Dear colleague,

When the vibration is adiabatic, the collision energy at which D + H₂(v=1) → HD + H sets in is the height of the top of one potential curve above its reactant end. I will derive that curve and connect it with microcanonical variational transition-state theory. Then I will put six questions to you, all of one kind: if a single thing is changed, which way does the threshold move, and how far?

The adiabatic curves

Let s be the distance along the minimum-energy path, negative on the reactant side and zero at the saddle point. Let V_MEP(s) be the potential on the path, measured from the floor of the entrance valley, and let q_j be the displacements perpendicular to it. All coordinates are scaled to one mass μ, the reduced mass of D and H₂. My premises are that the transverse vibrations are harmonic, that overall rotation and the couplings due to path curvature and mode mixing are left out, and that the motion along s is classical, with no tunnelling. The reaction-path Hamiltonian is then

H_rp = p_s²/(2μ) + V_MEP(s) + Σ_j [p_j²/(2μ) + μω_j(s)²q_j²/2].

For one mode, drop the index and write q = √(2/(μω)) √J sin θ and p = √(2μω) √J cos θ. Here J is the action, and Jω is the energy of the mode. Hamilton's equations give

dJ/dt = −εωJ cos 2θ,
dθ/dt = ω[1 + (ε/2) sin 2θ],
with ε = (dω/ds)(ds/dt)/ω².

Suppose that |ε| ≪ 1 and that ε changes little in one period. To first order in ε we have dJ/dθ = −εJ cos 2θ, so J carries a ripple of relative amplitude |ε|/2 and does not drift. From here on I take each action as conserved and give it the value (n_j + 1/2)ħ. The mode exerts on s the force −μω(dω/ds)q², whose average over θ is −J dω/ds. The motion along s therefore takes place on the vibrationally adiabatic curve

V_a(n,s) = V_MEP(s) + Σ_j (n_j + 1/2)ħω_j(s).  (1)

The set n of quantum numbers is called a channel. Write V*(n) for the maximum of its curve over s. The channel is open at total energy E if E > V*(n), and closed otherwise. Its threshold in collision energy is

E_th(n) = V*(n) − V_a(n,−∞).  (2)

Counting channels

Let N(E,s) be the number of channels with V_a(n,s) < E at one chosen s. This is the number of transverse states on a dividing surface placed there, and microcanonical variational theory minimizes it over s at each E. Let N_ad(E) be the number of open channels. An open channel lies below E at every s and is counted on every surface. Hence

N_ad(E) ≤ min_s N(E,s).  (3)

The excess of N(E,s) over N_ad(E) is the number of closed channels that lie below E at that s. Now suppose that the curves keep the same order in energy along the whole path, so that they do not cross. Take the lowest closed curve and put the surface at its top. That curve is at or above E there, and so is each curve above it, while all curves below it are open. The excess vanishes and (3) becomes an equality. For ordered curves the two theories give the same count at every energy, and each step of the variational count marks the top of a curve.

A model for D + H₂

I take the three atoms collinear, so that there is one transverse mode, the stretch. It becomes the H₂ vibration in the entrance valley, so n = v, and the HD vibration in the exit valley. Write W = ħω for its quantum. The variable u = 1/cosh²(s/a) rises from 0 in either valley to 1 at the saddle, and I set

V_MEP = V‡u,
W = W∞ − (W∞ − W‡)u²,

where W∞ is W_R for s < 0 and W_P for s > 0. The assumed parameters are the barrier V‡ = 400 meV, the reactant quantum W_R = 540 meV, the saddle quantum W‡ = 220 meV and the width a = 0.8 Å. All the numbers below belong to this model. The isotopes share one potential surface, so the two valleys have the same depth and force constant. With the masses m_H = 1.008 amu and m_D = 2.014 amu,

W_P = W_R √((1 + m_H/m_D)/2) = 468 meV.

Neighbouring curves are separated by W(s) > 0, so they do not cross and (3) is an equality. Since W_P < W_R, a curve is no higher on the exit side than on the entrance side at equal u, and its top lies at s ≤ 0. There its height above the reactant level is

f_n(u) = V‡u − (n + 1/2)Δu²,  (4)

where Δ = W_R − W‡ = 320 meV measures the softening of the stretch. The first term is the climb, and the second is the energy that the softening vibration hands to the forward motion. Maximizing over 0 ≤ u ≤ 1 gives the position u_n of the top and the threshold:

u_n = 1 and E_th(n) = V‡ − (n + 1/2)Δ, if V‡ ≥ (2n + 1)Δ;
u_n = V‡/[(2n + 1)Δ] and E_th(n) = V‡²/[2(2n + 1)Δ], otherwise.  (5)

To predict a response, use the fact that the curve is flat at its top. A small displacement of the top changes its height in second order, so in first order you evaluate the change of the curve at the old top. For changes of V‡ and Δ,

δE_th(n) ≈ u_n δV‡ − (n + 1/2)u_n² δΔ.  (6)

Because f_n is linear in V‡ and Δ, the new f_n at the old u_n equals the old threshold plus the right side of (6). The new maximum cannot be smaller than that value, so (6) is also a lower bound on the shift.

To turn thresholds into rates, keep the molecule in level n and give the collision momentum a Boltzmann distribution at temperature T. Integrating the velocity over the momenta that pass the top gives the reactive flux per unit line density,

k_n = √(k_BT/(2πμ)) exp(−E_th(n)/(k_BT)).  (7)

I use T = 300 K throughout.

Question 1. What happens when you excite H₂ from v=0 to v=1?

Reasoning. Raising n by one adds −Δu² to f_n, so the threshold falls. It would fall by Δ if the top stayed at the saddle, and it falls by less if the top moves away. The gain is thus at most Δ, which is less than the quantum W_R that you put in. The threshold cannot vanish, because at small u the climb, linear in u, outweighs the softening, which is quadratic.

Calculation. Our parameters satisfy Δ < V‡ < 3Δ. By (5), the v=0 top is at the saddle and E_th(0) = 240 meV. The v=1 top is at u₁ = 0.417, which is 0.804 Å before the saddle, and E_th(1) = 83.3 meV. The threshold falls by 157 meV, or 29.0 percent of the quantum, and the rate rises by a factor of 428.

In total energy, the v=1 curve starts at 810 meV, climbs to V*(1) = 893 meV and dips to 730 meV at the saddle. It then passes a lower maximum of 809 meV on the exit side, found from (5) with W_P in place of W_R. A dividing surface fixed at the saddle would count this channel at energies below its reactant level and so predict no threshold. The variational surface moves out to u₁ and holds the count at one until E passes V*(1).

The v=1 curve peaks on the entrance side and sinks below its own reactant level at the saddle, whereas the v=0 curve peaks at the saddle, as V_MEP does. The figure shows all three against s/a, with D + H₂ on the left, for V‡ = 400 meV, W_R = 540 meV, W‡ = 220 meV and W_P = 468 meV. The height of the v=1 top above the horizontal line is the threshold, E_th(1) = 83.3 meV.

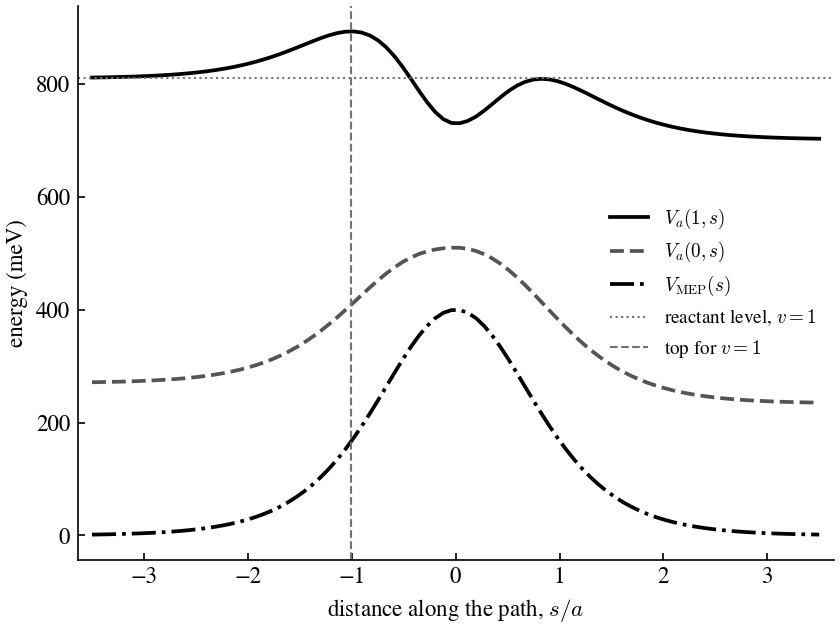

The same curve fixes the size of ε. Since |du/ds| = (2/a)u√(1 − u),

|ε| = 4ħ(W∞ − W‡)u²√(1 − u) |ds/dt|/(aW²),

and at threshold μ(ds/dt)²/2 = V*(1) − V_a(1,s). The largest |ε| is 0.0035 on the approach to the top, 0.17 between the top and the saddle, and 0.15 on the exit side. The ripple in the action is thus smallest on the approach, where a collision below threshold is turned back. The width a does not enter (5): widening the barrier leaves the thresholds in place and reduces ε as 1/a.

Question 2. What if the barrier is raised by 40 meV?

Reasoning. Both thresholds rise, each by the fraction u_n of the increase that is felt at its own top. The v=0 top is at the saddle and takes all of it. The v=1 top has u₁ < 1/2, and (6) predicts a rise of at least u₁δV‡ = 16.7 meV.

Calculation. The new barrier still lies between Δ and 3Δ, so E_th(0) rises by 40 meV, while (5) gives

δE_th(1) = u₁δV‡ + (δV‡)²/(6Δ) = 17.5 meV.

The quadratic term comes from the motion of the top toward the saddle. The rate is multiplied by 0.213 for v=0 and by 0.508 for v=1. A higher barrier therefore slows both reactions but increases the ratio k₁/k₀, by a factor of 2.39.

Question 3. What if you replace H₂ by D₂?

The reactant quantum becomes W_R √(m_H/m_D) = 382 meV, and the product quantum is now the same. I assume a saddle quantum of 180 meV, and I assume that V‡ and the forms of V_MEP and W as functions of u carry over.

Reasoning. The reactant quantum drops by more than the saddle quantum, so Δ shrinks, by 118 meV. Less vibrational energy is released on the way in, and both thresholds rise. You might expect three times the effect for v=1, from the factor n + 1/2. But the weight in (6) is (n + 1/2)u_n², which is 1/2 for v=0 and 0.260 for v=1. The predicted rises are 59.0 meV for v=0 and at least 30.7 meV for v=1.

Calculation. With the new Δ = 202 meV, the v=0 top stays at the saddle and its shift is the predicted one. The v=1 top moves inward to u = 0.660, and its threshold becomes 132 meV. The rise of 48.7 meV exceeds the lower bound and is smaller than the rise for v=0. In (7) the reduced mass changes to (2/3)m_D, which multiplies the prefactor by 0.866. Altogether the rate is multiplied by 0.0885 for v=0 and by 0.132 for v=1.

Question 4. What if the stretch softens later along the path?

Return to H₂ and replace u² in W by u^r, raising the exponent to r = 2.2. The reactants, the products, the barrier height and the saddle quantum are all unchanged.

Reasoning. For 0 < u < 1 a larger exponent makes u^r smaller, so the curves rise between the valleys and the saddle. A top at the saddle does not feel this, and E_th(0) should stay put. The v=1 top lies in the region that rises. Differentiating f₁ with respect to r at the old top predicts

δE_th(1) ≈ −(3/2)Δu₁²(ln u₁)(r − 2) = 14.6 meV,

which is positive because u₁ < 1. This estimate is not covered by the lower-bound argument, since f₁ is not linear in r.

Calculation. The function f₀ increases all the way to the saddle as long as rΔ/2 ≤ V‡. That holds here, so E_th(0) is unchanged. For v=1, setting df₁/du = 0 gives

u₁ = [(2/3)V‡/(rΔ)]^(1/(r − 1)) and E_th(1) = V‡u₁(1 − 1/r).

The top moves to u = 0.445 and the threshold rises by 13.8 meV, which multiplies k₁ by 0.586. In the opposite direction, r = 1 gives f₁ = (V‡ − 3Δ/2)u, which is nowhere positive for our parameters. The v=1 threshold then disappears, again with E_th(0) unchanged. Your v=1 threshold thus carries information about the path that the barrier height and the saddle quantum do not determine.

Question 5. What if you run the reaction backward, as H + HD(v) → H₂ + D?

Restore u² in W, here and in the last question.

Reasoning. The curve and its top are the same, but the collision starts from the product end, which is lower by (n + 1/2)(W_R − W_P). The threshold rises by that amount. No factor u_n enters, so this time the effect is three times as large for v=1 as for v=0. Taking m_H/m_D ≈ 1/2 gives W_P/W_R ≈ √3/2 and predicts a rise of about 110 meV for v=1.

Calculation. The reverse threshold is V*(n) − (n + 1/2)W_P. This is 276 meV for v=0 and 192 meV for v=1, higher than the forward values by 36.1 meV and 108 meV. The gain from one vibrational quantum shrinks to 84.4 meV. The first maximum that H + HD(v=1) meets is the lower one, 108 meV above its starting level. A collision with energy between that value and the threshold passes this maximum, crosses the saddle and is turned back on the H₂ side.

Question 6. What if a second transverse mode is added?

Add a model bend whose quantum has the assumed constant value B = 100 meV, and measure energies from its zero-point level. With m quanta in the bend, channel (n,m) has the curve V_a(n,s) + mB.

Reasoning. A constant frequency has ε = 0 and lifts the top and the reactant end of a curve equally, so no threshold E_th moves. The curves, however, lose their order. Channels (1,0) and (0,m) differ by W(s) − mB, which changes sign if W‡ < mB < W_R. One peaks in the entrance valley and the other at the saddle, so a single surface may be unable to exclude both. By (3), a step of the variational count can then come before the corresponding step of N_ad, but not after it. If the two curves cross where the v=1 curve descends from its top to the saddle, expect the step to be early by a part of that descent of 163 meV.

Calculation. The four channels (0,0) to (0,3) are all open above 810 meV. The next to open is (1,0), at V*(1) = 893 meV, followed by (0,4) at 910 meV. So N_ad steps from four to five at V*(1). On the entrance side, the curves (1,0) and (0,4) cross where W = 4B, that is, at

u_x = √((W_R − 4B)/Δ) = 0.661,

which lies between u₁ and the saddle. Their common energy there is E_x = 865 meV.

Just below E_x, a surface at u_x excludes both curves. It also excludes the other closed channels, each of which lies above one of these two. Thus (3) is still an equality at that energy: the absence of crossings is sufficient for equality but not necessary.

For E_x < E < V*(1), both channels remain closed. On the reactant side of this crossing, (0,4) lies below E_x, because f₀ increases with u. On the product side, (1,0) lies below E_x, because it descends to the saddle and its exit maximum is lower than E_x. Every surface therefore counts at least one closed channel, and (3) is a strict inequality. At E = 880 meV, for example, N_ad = 4, the surface at u₁ attains the minimum count of 5, and the surface at the saddle counts 6.

The variational count thus steps from four to five at E_x, which is 28.8 meV early. If you read that step as the opening of D + H₂(v=1), you would obtain a threshold of 54.6 meV, whereas the threshold of that channel, by (2), is still 83.3 meV.